Dear colleague,

If a core electron is removed so suddenly that the other electrons keep their orbitals, the ion starts in an unrelaxed determinant $\Phi$. The line that belongs to the relaxed determinant $\Phi'$ then has the weight $|\langle\Phi|\Phi'\rangle|^2$. The problems below reduce this overlap to a few angles and evaluate it for a model of core-ionised N$_2$.

**Conventions.** There are $n$ orthonormal spin orbitals $\varphi_p$. The first $N$ are occupied in $\Phi$ (block o, indices $i,j$), and the other $n-N$ are virtual (block v, index $a$). The new orbitals are
$$\varphi'_q=\sum_p\varphi_pU_{pq},\qquad U=e^{-\kappa},\qquad \kappa=\begin{pmatrix}0&-X^\dagger\\X&0\end{pmatrix}.$$
Here $X=\kappa_{vo}$ has $n-N$ rows and $N$ columns. Since $\kappa^\dagger=-\kappa$, $U$ is unitary. $\Phi'$ is the determinant of the first $N$ new orbitals. Matrix norms are Frobenius norms, $\|M\|^2=\mathrm{tr}\,M^\dagger M$.

## Problem 1. Sum the exponential

Find $U_{oo}$ and $U_{vo}$ in closed form.

**Solution.** The square of $\kappa$ is block diagonal:
$$\kappa^2=-\begin{pmatrix}X^\dagger X&0\\0&XX^\dagger\end{pmatrix}.$$
Even powers of $-\kappa$ therefore feed the diagonal blocks, and odd powers feed the off-diagonal ones. In the first block column,
$$[(-\kappa)^{2m}]_{oo}=(-1)^m(X^\dagger X)^m,\qquad[(-\kappa)^{2m+1}]_{vo}=-(-1)^mX(X^\dagger X)^m .$$
Dividing by the factorials and summing, with $A=\sqrt{X^\dagger X}$, gives
$$U_{oo}=\cos A,\qquad U_{vo}=-X\,\frac{\sin A}{A}.$$
The quotient stands for the series $\sum_m(-1)^mA^{2m}/(2m+1)!$. It needs no inverse of $A$ and equals 1 on the null vectors of $A$. The minus sign in $U_{vo}$ comes from the choice $U=e^{-\kappa}$.

## Problem 2. Pair the orbitals

Show that the rotation splits into independent rotations of orbital pairs, and bound their number.

**Solution.** Let $r$ be the rank of $X$. The singular value decomposition with its nonzero terms is
$$X=\sum_{k=1}^r\theta_k\,w_kv_k^\dagger,\qquad\theta_k>0,$$
with orthonormal $v_k$ in the occupied block and orthonormal $w_k$ in the virtual block. Then $A v_k=\theta_kv_k$, and $A$ vanishes on every occupied vector orthogonal to all $v_k$. Problem 1 becomes
$$U_{oo}=1+\sum_k(\cos\theta_k-1)v_kv_k^\dagger,\qquad U_{vo}=-\sum_k\sin\theta_k\,w_kv_k^\dagger .$$
Define the paired orbitals $\eta_k=\sum_i\varphi_i(v_k)_i$ and $\chi_k=\sum_a\varphi_a(w_k)_a$. The same combination of the new occupied orbitals is
$$\eta'_k=\sum_j\varphi'_j(v_k)_j=\cos\theta_k\,\eta_k-\sin\theta_k\,\chi_k .$$
Each occupied partner $\eta_k$ thus mixes with one virtual partner $\chi_k$. The remaining $N-r$ occupied combinations stay as they were. A matrix with $n-N$ rows and $N$ columns has rank at most the smaller of these numbers, so
$$r\le\min(N,n-N).$$

The principal angles between two occupied spaces are defined by their cosines, which are the singular values of the overlap matrix of two orthonormal bases. Here that matrix is $U_{oo}$, and its singular values are $|\cos\theta_k|$ together with $N-r$ ones. If all $\theta_k\le\pi/2$, the $\theta_k$ are the nonzero principal angles themselves. For a larger $\theta_k$ the principal angle is $\arccos|\cos\theta_k|$.

## Problem 3. Overlap of the determinants

Express $\langle\Phi|\Phi'\rangle$ through the angles.

**Solution.** The overlap of two determinants is the determinant of their orbital overlaps. Since $\langle\varphi_i|\varphi'_j\rangle=U_{ij}$,
$$\langle\Phi|\Phi'\rangle=\det U_{oo}=\prod_{k=1}^r\cos\theta_k .$$
The eigenvalues of $U_{oo}$ used here are $\cos\theta_k$ and $N-r$ ones, as Problem 2 shows. The overlap vanishes if one $\theta_k$ is an odd multiple of $\pi/2$, whatever the other angles are. Expanding the cosines to second order gives
$$\langle\Phi|\Phi'\rangle=1-\tfrac12\sum_k\theta_k^2+\dots=1-\tfrac12\|X\|^2+\dots$$

## Problem 4. The Thouless matrix, and the way back to $X$

Let no $\cos\theta_k$ vanish. Find the singular values of $Z=U_{vo}U_{oo}^{-1}$. Then construct $X$ for a given $\Phi'$ that is not orthogonal to $\Phi$.

**Solution.** The inverse of $U_{oo}$ multiplies $v_k$ by $1/\cos\theta_k$. Hence
$$Z=-\sum_k\tan\theta_k\,w_kv_k^\dagger .$$
Its nonzero singular values are $|\tan\theta_k|$, which equal $\tan\theta_k$ if all $\theta_k<\pi/2$. The orbitals $\varphi_i+\sum_a\varphi_aZ_{ai}$ span the new occupied space, because they arise from the new occupied orbitals by the invertible matrix $U_{oo}^{-1}$. Their determinant is $\Phi'/\det U_{oo}$, with squared norm
$$\det(1+Z^\dagger Z)=\prod_k(1+\tan^2\theta_k)=\prod_k\frac1{\cos^2\theta_k},$$
in agreement with Problem 3.

For the way back, let the orthonormal orbitals of $\Phi'$ have coefficient blocks $C_o$ and $C_v$. Since $\det C_o=\langle\Phi|\Phi'\rangle\ne0$, the matrix $Z=C_vC_o^{-1}$ exists. Decompose it as $Z=\sum_kt_k\,w_kv_k^\dagger$ with $t_k>0$, and set
$$X=-\sum_k\arctan(t_k)\,w_kv_k^\dagger .$$
By the first part, this $X$ reproduces $Z$ and therefore the occupied space. Two normalised determinants with the same occupied space differ by a phase. So every $\Phi'$ with nonzero overlap is reached, up to a phase, with angles $\theta_k=\arctan t_k$ below $\pi/2$.

## Problem 5. Distance of the density matrices

Let $P$ and $P'$ project on the old and new occupied spaces. Find $\|P-P'\|^2$, and simplify the case of one virtual orbital.

**Solution.** Both projectors have trace $N$, so
$$\|P-P'\|^2=2N-2\,\mathrm{tr}\,PP' .$$
The mixed trace is the sum of all squared orbital overlaps:
$$\mathrm{tr}\,PP'=\|U_{oo}\|^2=N-r+\sum_k\cos^2\theta_k .$$
Therefore
$$\|P-P'\|^2=2\sum_{k=1}^r\sin^2\theta_k .$$

Now let there be one virtual orbital, $v$ before and $v'$ after the rotation. Then $P=1-|v\rangle\langle v|$ and $P'=1-|v'\rangle\langle v'|$, which gives $\|P-P'\|^2=2(1-|\langle v|v'\rangle|^2)$. Comparison with the general formula, which has at most one angle here, yields
$$|\cos\theta|=|\langle v|v'\rangle| .$$
The overlap of the empty orbitals thus replaces an $N\times N$ determinant.

## Problem 6. Relaxation angles of core-ionised N$_2$

**Model.** Atoms A and B each carry one core function, two $\sigma$ hybrids (an outer one $\ell$ and a bond hybrid $b$) and two $\pi$ functions. All are orthonormal, and with spin they make $n=20$ spin orbitals. The valence electrons move independently, with these assumed parameters:

- coupling $-t_\pi$ between the $\pi$ functions of the same direction, $t_\pi=5$ eV;
- coupling $-t_\sigma$ between $b_A$ and $b_B$, $t_\sigma=10$ eV;
- coupling $-g$ between $\ell$ and $b$ on the same atom, $g=4$ eV;
- an energy shift $-Q$ of every valence function on A once A has a core hole, $Q=6$ eV, equal for both spins.

The neutral determinant fills, for each spin, both core functions, the three lower $\sigma$ levels and the lower level of each $\pi$ pair. Removing one core electron from A gives $\Phi$ with $N=13$. $\Phi'$ has the same occupation numbers in the levels of the shifted Hamiltonian $h'$. The core functions stay fixed. Energies are counted from the unshifted site energy within each block. Find the angles.

**Solution.** $h'$ does not couple $\sigma$, $\pi_x$, $\pi_y$ or the two spins, so $X$ has one block for each. The emptied core orbital counts as virtual and has a zero row in $X$.

*The $\pi$ blocks.* One occupied orbital $\beta=(\pi_A+\pi_B)/\sqrt2$ faces one virtual orbital $\alpha=(\pi_A-\pi_B)/\sqrt2$. The block of $X$ is a real number $x$, and the rotated occupied orbital is $\beta'=\cos x\,\beta-\sin x\,\alpha$. With
$$\langle\beta|h'|\beta\rangle=-\tfrac Q2-t_\pi,\quad\langle\alpha|h'|\alpha\rangle=-\tfrac Q2+t_\pi,\quad\langle\beta|h'|\alpha\rangle=-\tfrac Q2,$$
its energy is
$$E(x)=-\tfrac Q2-t_\pi\cos2x+\tfrac Q2\sin2x .$$
The minimum lies at $\tan2x=-Q/(2t_\pi)$ with $\cos 2x>0$. Hence $x=-\theta_\pi$ with
$$\theta_\pi=\tfrac12\arctan\frac{Q}{2t_\pi},\qquad E_{\min}=-\tfrac Q2-\sqrt{t_\pi^2+\tfrac{Q^2}4}.$$
The angle is 0.270 rad. The negative $x$ leans the orbital towards the ionised atom: its weight on A is $(1+\sin2\theta_\pi)/2=0.757$, compared with one half before.

*The $\sigma$ blocks.* In the order $\ell_A,b_A,b_B,\ell_B$,
$$h'_\sigma=\begin{pmatrix}-Q&-g&0&0\\-g&-Q&-t_\sigma&0\\0&-t_\sigma&0&-g\\0&0&-g&0\end{pmatrix}.$$
Three levels are filled and one is empty, so there is at most one angle per spin. By Problem 5 it follows from the highest eigenvector before and after the shift. Eliminating the outer hybrids leaves, with $f(y)=y-g^2/y$,
$$f(E+Q)\,f(E)=t_\sigma^2 .$$
For $E>g$ both factors are positive and increasing. The product is zero at $E=g$ and exceeds $t_\sigma^2$ at $E=g+t_\sigma$, so one root $E_1$ lies between these points, and it is the highest level. Setting the $b_A$ component to 1 gives
$$v'\propto\left(-\frac{g}{E_1+Q},\;1,\;-\frac{f(E_1+Q)}{t_\sigma},\;\frac{g\,f(E_1+Q)}{t_\sigma E_1}\right).$$
Without the hole, $f(E_0)=t_\sigma$, and therefore
$$E_0=\frac{t_\sigma}2+\sqrt{\frac{t_\sigma^2}4+g^2},\qquad v\propto\left(-\frac g{E_0},\;1,\;-1,\;\frac g{E_0}\right).$$
The model values are $E_0=11.4$ eV and $E_1=8.97$ eV. Normalising both vectors and taking their scalar product gives $\cos\theta_\sigma=0.979$, or $\theta_\sigma=0.204$ rad. This is smaller than $\theta_\pi$.

*The count.* The general bound allows $\min(N,n-N)=7$ nonzero angles. One of them is excluded by the fixed core functions. The six that remain are $\theta_\sigma$ twice and $\theta_\pi$ four times.

## Problem 7. What the spectrum of the model shows

Find the overlap, the weight $w$ of the main line, the density-matrix distance, and the mean energy of the other lines above the main line.

**Solution.** With the six angles, Problems 3 and 5 give
$$|\langle\Phi|\Phi'\rangle|=\cos^2\theta_\sigma\cos^4\theta_\pi,\qquad w=\cos^4\theta_\sigma\cos^8\theta_\pi,$$
$$\|P-P'\|^2=4\sin^2\theta_\sigma+8\sin^2\theta_\pi .$$

The eigenstates $f$ of the shifted many-electron Hamiltonian $H'$ can be chosen as an orthonormal basis that contains $\Phi'$. Their weights $w_f=|\langle f|\Phi\rangle|^2$ add up to 1, so the other lines share $1-w$. Let $E'$ be the energy of $\Phi'$. The weighted mean of the energies is
$$\sum_fw_f(E_f-E')=\langle\Phi|H'|\Phi\rangle-E'=:R,$$
the relaxation energy. The main line contributes zero to this sum, so the other lines lie on average $R/(1-w)$ above it.

Each $\pi$ electron contributes $\sqrt{t_\pi^2+Q^2/4}-t_\pi$ to $R$, the difference between $E(0)$ and $E_{\min}$. In a $\sigma$ block the filled levels have the total energy $\mathrm{tr}\,h'_\sigma$ minus the energy of the empty orbital. That energy is $\langle v|h'_\sigma|v\rangle=E_0-Q/2$ before relaxation, because $v$ has half its weight on A, and $E_1$ after it. Two $\sigma$ blocks and four $\pi$ electrons give
$$R=2\left(E_1-E_0+\tfrac Q2\right)+4\left(\sqrt{t_\pi^2+\tfrac{Q^2}4}-t_\pi\right).$$

| Quantity of the model | Value |
|---|---|
| overlap of $\Phi$ and $\Phi'$ (absolute value) | 0.827 |
| main-line weight $w$ | 0.684 |
| weight of all other lines, $1-w$ | 0.316 |
| squared distance of $P$ and $P'$ | 0.735 |
| relaxation energy $R$ | 4.47 eV |
| mean position of the other lines above the main line | 14.1 eV |

These values rest on the four assumed energies and belong to the model. The largest single rotation lowers the overlap by the factor $\cos\theta_\pi=0.964$. The main line loses the fraction $1-w$ because six such factors multiply and the product is squared.

How does the main-line weight $w$ depend on the shift $Q$, and do the $\sigma$ or the $\pi$ electrons reduce it more? The plot shows $w$ and its two factors, $\cos^4\theta_\sigma$ and $\cos^8\theta_\pi$, with $t_\pi=5$ eV, $t_\sigma=10$ eV and $g=4$ eV held fixed. All three curves fall as $Q$ grows, and the $\pi$ factor falls faster than the $\sigma$ factor: at the model value of $Q$ they are 0.744 and 0.919.

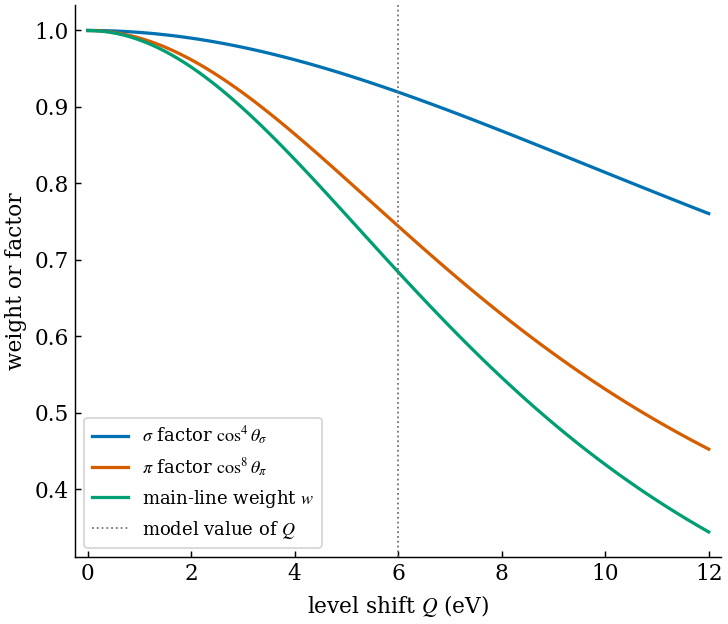

